Finite-dose drive-in when diffusivity rises with concentration: why √t gives the wrong depth

The task

A capped silicon wafer holds a boron dose Q = 5 × 10¹⁵ cm⁻². After a drive-in of t₁ = 600 s the boron front lies at 400 nm. How deep is it after a total time of t₂ = 4800 s at the same temperature?

The wafer is a model system with these premises:

• N(x,t) is the boron concentration at depth x. The diffusivity is D = Di (N/ni)^m at every depth, with m = 1 for the high-concentration boron layer. Here ni is the intrinsic carrier concentration at the drive-in temperature, and Di is the value of D at N = ni. Both are constant in time.
• The cap seals the surface x = 0, so the dose Q = ∫ N dx, taken over x > 0, stays constant.
• At t = 0 the whole dose sits in a layer of zero thickness at the surface.
• The front xf is the depth at which N reaches zero.

The intrinsic concentration is assumed to be ni = 10¹⁹ cm⁻³.

A wrong attempt

The following solution is wrong. Its answer must not be used.

(W1) Try N = F(η) with η = x/√t. The diffusion equation ∂N/∂t = ∂/∂x (D ∂N/∂x) becomes

−(η/2) dF/dη = d/dη [D(F) dF/dη].

Time has dropped out.

(W2) The sealed layer therefore has a profile of this form. Its front sits at a fixed η, so xf is proportional to √t.

(W3) Scaling the known depth gives

xf(t₂) = xf(t₁) √(t₂/t₁) = 1131 nm. (wrong)

The symptom

Compute the dose of the profile used in the attempt. With x = η√t and dx = √t dη,

∫ N dx = √t ∫ F(η) dη.

The last integral is a constant, so the dose grows as √t. Between t₁ and t₂ it would rise by a factor of 2.83, from 5 × 10¹⁵ cm⁻² to 1.41 × 10¹⁶ cm⁻². No boron can enter through the sealed surface, so the answer contradicts the premises.

The faulty line

Line W1 is correct for any D that depends on N alone. The fault is in W2, which adopts this form without testing it against the boundary conditions. At x = 0 it gives N = F(0), a surface concentration that does not change with time. The √t law thus belongs to a source that holds the surface concentration constant and keeps supplying dopant. Here the dose is constant, and the surface concentration has to fall as the layer deepens.

The mended derivation

Step 1: build in the constant dose. Write

N = G(s)/xf(t), with s = x/xf(t).

The dose is now ∫ G ds, which does not depend on time. With v = dxf/dt, differentiation gives

∂N/∂t = −∂/∂x (N x v/xf).

Step 2: find the flux. Continuity reads ∂N/∂t = −∂J/∂x, and the seal requires J = 0 at x = 0. Integrating from the surface to x gives

J = N x v/xf.

Step 3: insert J = −Di (N/ni)^m ∂N/∂x and divide by N, which is positive behind the front. Since N^(m−1) ∂N/∂x = (1/m) ∂(N^m)/∂x for m > 0,

−[Di/(m ni^m)] ∂(N^m)/∂x = x v/xf.

Step 4: integrate from x to xf, where N = 0:

N^m = [m ni^m v/(2 Di xf)] (xf² − x²).

With Ns for the surface concentration, this is

N = Ns (1 − x²/xf²)^(1/m), and xf v = 2 Di Ns^m/(m ni^m).

Step 5: fix Ns by the dose. Let K be the integral of (1 − s²)^(1/m) over s from 0 to 1. Then Q = K Ns xf, so Ns = Q/(K xf), and the front equation becomes

xf^(m+1) dxf/dt = 2 Di Q^m/(m K^m ni^m).

Step 6: integrate from xf = 0 at t = 0:

xf^(m+2) = [2(m+2)/(m K^m)] Q^m Di t/ni^m.

The front therefore advances as t^(1/(m+2)).

For m = 1, K = 2/3 and the prefactor is 9. The design equations are

N = Ns (1 − x²/xf²) for x < xf, and N = 0 beyond,
xf³ = 9 Q Di t/ni,
Ns = 3Q/(2 xf).

The depth grows as t^(1/3), and the surface concentration falls as t^(−1/3).

These equations also rule out a tempting repair, which keeps xf proportional to √t and merely lowers Ns to conserve the dose. For m = 1, step 4 requires xf v = 2 Di Ns/ni. Under a √t law the left side is constant in time, while the right side falls with Ns. The repaired profile would conserve boron but violate the diffusion equation.

The size of the error

The correct depth follows from the known one:

xf(t₂) = xf(t₁) (t₂/t₁)^(1/3) = 800 nm.

The two answers compare as follows.

Front at t₂: 1131 nm (wrong), 800 nm (correct)
Surface concentration at t₂: 1.88 × 10²⁰ cm⁻³ (wrong, unchanged since t₁), 9.38 × 10¹⁹ cm⁻³ (correct)

The wrong surface concentration is the correct value at t₁, 3Q/(2 xf(t₁)), carried forward unchanged.

The wrong depth is too large by the factor

(t₂/t₁)^(1/2) / (t₂/t₁)^(1/3) = (t₂/t₁)^(1/6) = 1.41,

an excess of 41.4 %. This factor contains neither Q, Di nor ni. It depends on the time ratio alone.

The slip also shortens a recipe. Suppose the target depth is 800 nm. The √t law prescribes a total time

t₁ (xf/xf(t₁))² = 2400 s,

whereas the cubic law requires

t₁ (xf/xf(t₁))³ = 4800 s.

A drive-in stopped at the shorter time would leave the front at 635 nm.

The wrong √t law is compared with the correct t^(1/3) law in a plot of front depth against total drive-in time, with both curves fixed by the known depth of 400 nm at 600 s. Beyond that common point the √t curve runs ever further above the correct one. It meets the target depth at 2400 s, whereas the correct curve meets it only at 4800 s.

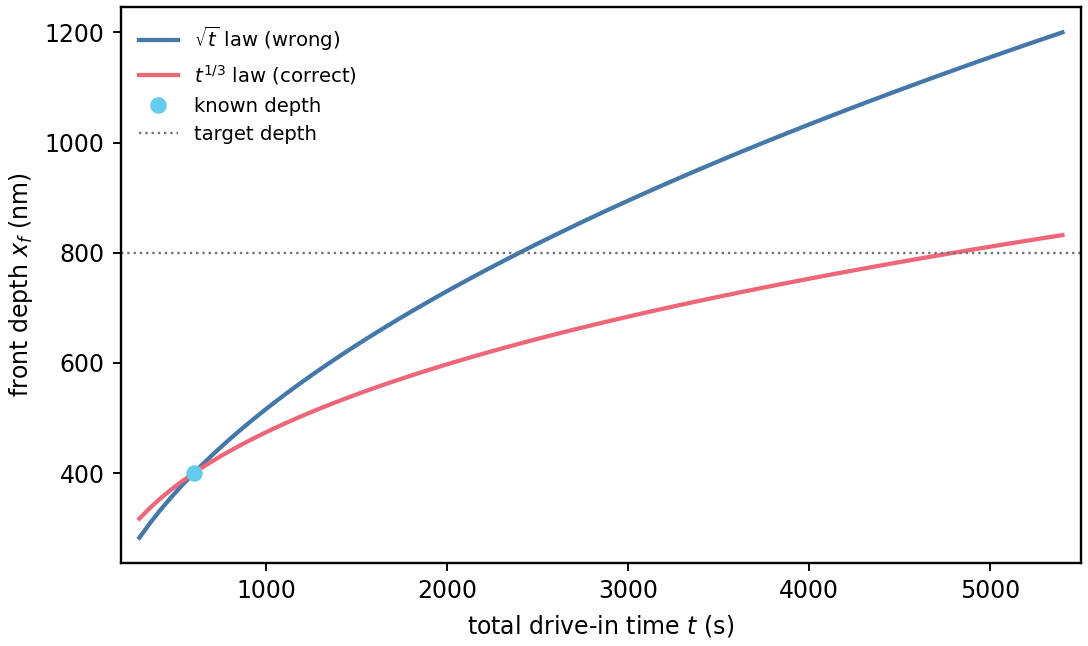

The known depth also fixes the diffusivity of the model. Solving the cubic law for Di gives

Di = ni xf(t₁)³/(9 Q t₁) = 2.37 × 10⁻¹⁴ cm²/s.

This value rests on the assumed ni, but the depth at t₂ does not, because ni cancels from the ratio of depths.

The profile shows where N exceeds ni. Setting N = ni gives

x = xf √(1 − ni/Ns),

which is 756 nm at t₂. The tail between this depth and the front holds 0.44 % of the dose. There the law D = Di N/ni is retained as a premise of the model, although N is below ni.

A check for the recipe sheet

Before scaling a depth with time, ask what the surface condition holds fixed. For m = 1 and a layer that starts with zero thickness:

• Constant surface concentration: xf is proportional to √t, and the dose grows as √t.
• Constant dose: xf is proportional to t^(1/3), and the surface concentration falls as t^(−1/3).

Then multiply the predicted Ns by the predicted xf. For the parabolic profile of a sealed layer, the product must equal 3Q/2 at every time.